\section*{The hard-wall assumption in the subband ladders of a (100) silicon film}

\subsection*{Where the assumption enters}

The film occupies $|z|<t/2$. It is modelled by six parabolic conduction valleys of equal energy, whose long axes lie in pairs along the three cubic axes. Each valley has a longitudinal mass $m_l$ and a transverse mass $m_t<m_l$. With $z$ along a cubic axis, the mass for motion across the film is $m_z=m_l$ for two valleys and $m_z=m_t$ for the other four; the subscripts 2 and 4 label these groups. The valleys are taken as uncoupled and the potential in the film as flat. Energies are measured from the conduction-band edge of the film and refer to subband minima, where the in-plane kinetic energy vanishes.

The envelope function $\psi$ of one valley is taken to obey
\begin{equation}
-\frac{\hbar^2}{2}\frac{d}{dz}\left[\frac{1}{m(z)}\frac{d\psi}{dz}\right]+V(z)\,\psi=E\,\psi ,
\label{eq:env}
\end{equation}
with $m=m_z$ and $V=0$ in the film. For identical walls the solutions there are $\cos kz$ and $\sin kz$, with $E=\hbar^2k^2/2m_z$. The hard-wall assumption enters at the next step, as the boundary condition $\psi(\pm t/2)=0$. It gives $kt=n\pi$ with $n=1,2,\dots$, whatever the mass, and hence
\begin{equation}
E_n^{\infty}=\frac{\pi^2\hbar^2n^2}{2m_zt^2},\qquad
\Delta^{\infty}=\frac{\pi^2\hbar^2}{2t^2}\left(\frac{1}{m_t}-\frac{1}{m_l}\right).
\label{eq:hard}
\end{equation}
Here $\Delta=E_{4,1}-E_{2,1}$ is the splitting between the lowest levels of the two ladders, and the superscript $\infty$ marks the hard wall. In what follows this boundary condition is dropped and the other premises are kept.

\subsection*{Quantization with a finite barrier}

Let the film lie between two semi-infinite barriers of height $V_0$ and mass $m_b$, both parameters being the same for all valleys. A bound state decays in them as $\exp[-\kappa(|z|-t/2)]$, with $\kappa=\sqrt{2m_b(V_0-E)}/\hbar$. The envelope is continuous, and integrating Eq.~\eqref{eq:env} across an interface shows that $\psi'/m$ is continuous too. These are the BenDaniel--Duke conditions. For even and odd states, respectively, they give
\begin{equation}
\frac{k}{m_z}\tan\frac{kt}{2}=\frac{\kappa}{m_b},\qquad
-\frac{k}{m_z}\cot\frac{kt}{2}=\frac{\kappa}{m_b}.
\label{eq:parity}
\end{equation}
Both are contained in
\begin{equation}
kt+2\arctan\frac{m_bk}{m_z\kappa}=n\pi ,
\label{eq:phase}
\end{equation}
where odd $n$ belongs to even states and even $n$ to odd states. The left side increases monotonically as $E$ goes from 0 to $V_0$, so each $n$ has at most one root. Since the arctangent lies between 0 and $\pi/2$, that root satisfies $(n-1)\pi<kt<n\pi$. Every bound level therefore lies below its hard-wall value.

Define
\begin{equation}
\kappa_0=\frac{\sqrt{2m_bV_0}}{\hbar},\qquad
\delta=\frac{m_b}{m_z\kappa_0}=\frac{\hbar}{m_z}\sqrt{\frac{m_b}{2V_0}},
\label{eq:delta}
\end{equation}
and the dimensionless quantities $x=kt$, $\eta=\delta/t$ and $\mu=m_z/m_b$. Then $E/V_0=\mu\eta^2x^2$, and Eq.~\eqref{eq:phase} becomes
\begin{equation}
x+2\arctan\frac{\eta x}{\sqrt{1-\mu\eta^2x^2}}=n\pi .
\label{eq:scaled}
\end{equation}
The hard wall is the limit $\eta\to0$, reached as $V_0\to\infty$ at fixed masses and thickness.

\subsection*{The first correction}

For small $y=\eta x$ at fixed $\mu$,
\begin{equation}
\arctan\frac{y}{\sqrt{1-\mu y^2}}=y+\left(\frac{\mu}{2}-\frac13\right)y^3+O(y^5),
\end{equation}
so that $(1+2\eta)x=n\pi-(\mu-\tfrac23)\eta^3x^3+O(\eta^5)$. Inserting $x=n\pi/(1+2\eta)$ in the cubic term, solving for $x$ and squaring gives
\begin{equation}
E_n=\frac{\pi^2\hbar^2n^2}{2m_z(t+2\delta)^2}
\left[1-2\pi^2n^2\left(\mu-\frac23\right)\left(\frac{\delta}{t+2\delta}\right)^3+O(\eta^5)\right].
\label{eq:level}
\end{equation}
The expansion presupposes $k\delta\ll1$ and $E_n\ll V_0$. Through second order in $\eta$, the finite barrier acts as a hard wall moved outward by $\delta$ on each side. The prefactor of Eq.~\eqref{eq:level} will be called the shifted-wall level $\tilde E_n$. Its expansion,
\begin{equation}
\tilde E_n=E_n^{\infty}\left(1-4\eta+12\eta^2-\dots\right),
\label{eq:series}
\end{equation}
identifies the first correction as $-4(\delta/t)E_n^{\infty}$, which scales as $t^{-3}V_0^{-1/2}m_z^{-2}$.

The shift $\delta$ is independent of $n$, so each shifted-wall ladder keeps its $n^2$ spacing. It is inversely proportional to $m_z$, so $\delta_4/\delta_2=m_l/m_t$: the fourfold valleys see a wider well than the twofold valleys. Subtracting the two lowest shifted-wall levels, and using $m_t\eta_4=m_l\eta_2$, yields
\begin{equation}
\tilde\Delta=\Delta^{\infty}\,\frac{1-4\eta_2\eta_4}{(1+2\eta_2)^2(1+2\eta_4)^2}.
\label{eq:split}
\end{equation}
To first order the splitting is therefore
\begin{equation}
\Delta\simeq\Delta^{\infty}\left[1-\frac{4(\delta_2+\delta_4)}{t}\right].
\label{eq:first}
\end{equation}
At this order its fractional reduction is the sum of the fractional reductions of the two levels.

The weight of the state in the barriers is of higher order than the energy shift. For $n=1$, with $\psi=\cos kz$ in the film, the integral of $\psi^2$ over both barriers is $\cos^2(x/2)/\kappa$. The probability of finding the electron there is
\begin{equation}
P=\frac{\cos^2(x/2)}{\cos^2(x/2)+\tfrac12\kappa t\,(1+x^{-1}\sin x)} .
\label{eq:prob}
\end{equation}
As $\eta\to0$, $\cos(x/2)\simeq\pi\eta$ and $\kappa t\simeq1/(\mu\eta)$, so $P\simeq2\pi^2\mu\eta^3$. The probability is of third order in $\eta$, whereas the relative level shift is of first order.

\subsection*{Size in a fully depleted film on insulator}

Take a fully depleted silicon-on-insulator film with $t=3$~nm and a flat potential. The assumed valley masses are $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$, where $m_e$ is the free-electron mass. Both oxides are represented by an assumed barrier height $V_0=3$~eV and an assumed mass $m_b=0.5\,m_e$. All numbers below are results of this model.

Equation~\eqref{eq:delta} gives $\delta_2=0.0885$~nm and $\delta_4=0.398$~nm, so that $\eta_2=0.0295$ and $\eta_4=0.133$. The table lists the energies in meV. Its last column comes from the numerical roots of Eq.~\eqref{eq:scaled}.

\begin{center}
\begin{tabular}{lrrrr}
\hline
 & Hard wall & First order & Shifted wall & Finite barrier \\
\hline
$E_{2,1}$ & 46.4 & 40.9 & 41.4 & 41.4 \\
$E_{2,2}$ & 185.7 & 163.8 & 165.6 & 165.2 \\
$E_{4,1}$ & 208.9 & 97.9 & 130.4 & 131.2 \\
$\Delta$ & 162.5 & 57.0 & 89.0 & 89.8 \\
\hline
\end{tabular}
\end{center}

The finite barrier lowers $E_{2,1}$ by 11\% and $E_{4,1}$ by 37\%. The latter shift occurs although $E_{4,1}/V_0$ is 0.044 and Eq.~\eqref{eq:prob} places 0.89\% of that state in the barriers. The splitting falls by 72.7~meV, or 45\% of its hard-wall value.

The first-order formula, Eq.~\eqref{eq:first}, gives a reduction of 105.5~meV and thus overestimates the change. For the fourfold valleys the second-order term of Eq.~\eqref{eq:series}, $12\eta_4^2=0.21$, offsets more than a third of the first-order term, $4\eta_4=0.53$. Equation~\eqref{eq:split} includes the second order and lies 0.87\% below the finite-barrier splitting. The cubic term of Eq.~\eqref{eq:level} raises $E_{4,1}$ by 0.61\% and lowers $E_{2,1}$ by 0.048\%. With it the splitting is 89.8~meV, within one part in a thousand of the numerical result.

The shifted-wall splitting stays close to the finite-barrier result over the whole range of thickness plotted, while the hard-wall value exceeds it by a factor that grows as the film thins. The figure shows $\Delta$ against $t$ for the four columns of the table, at fixed $V_0=3$~eV, $m_b=0.5\,m_e$, $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$. The first-order formula is adequate for the thicker films, but it passes through a spurious maximum and falls toward zero as $t$ approaches $4(\delta_2+\delta_4)=1.95$~nm.

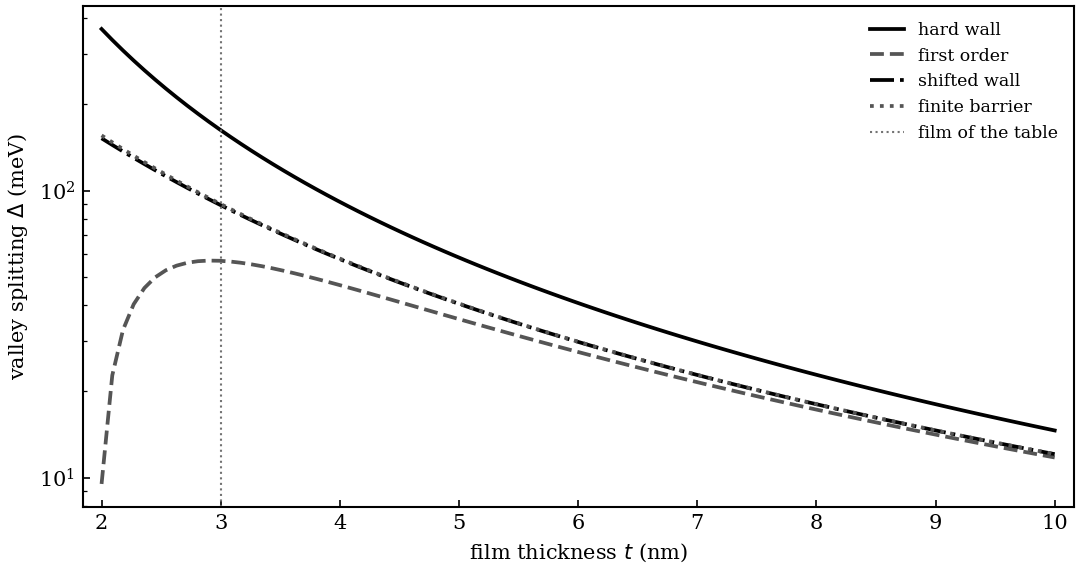

In the shifted-wall levels the barrier enters through $\delta\propto\sqrt{m_b/V_0}$, so a lighter barrier mass reduces the correction. With an assumed $m_b=0.25\,m_e$ and the other parameters unchanged, Eq.~\eqref{eq:split} gives 105.3~meV, which is 35\% below the hard-wall value.

\subsection*{Level order and thickness sensitivity}

By Eq.~\eqref{eq:hard}, a hard-wall film has $E_{2,2}<E_{4,1}$ at any thickness if $m_l>4m_t$, which the assumed masses satisfy. In the model film the finite barrier reverses this order. The level $E_{4,1}$ moves from 23.2~meV above $E_{2,2}$ to 34.1~meV below it, and the first excited subband becomes the fourfold one.

The response of the splitting to a change of thickness follows by differentiating the hard-wall and shifted-wall levels at fixed $\delta$:
\begin{equation}
\frac{d\Delta^{\infty}}{dt}=-\frac{2\Delta^{\infty}}{t},\qquad
\frac{d\tilde\Delta}{dt}=-\frac{2\tilde E_{4,1}}{t+2\delta_4}+\frac{2\tilde E_{2,1}}{t+2\delta_2}.
\label{eq:slope}
\end{equation}
At $t=3$~nm the splitting decreases with thickness at a rate of 108~meV/nm for hard walls and 42.6~meV/nm for shifted walls. A small spread in thickness among such model films therefore produces a spread in splitting that is 2.5 times as large with hard walls as with shifted walls.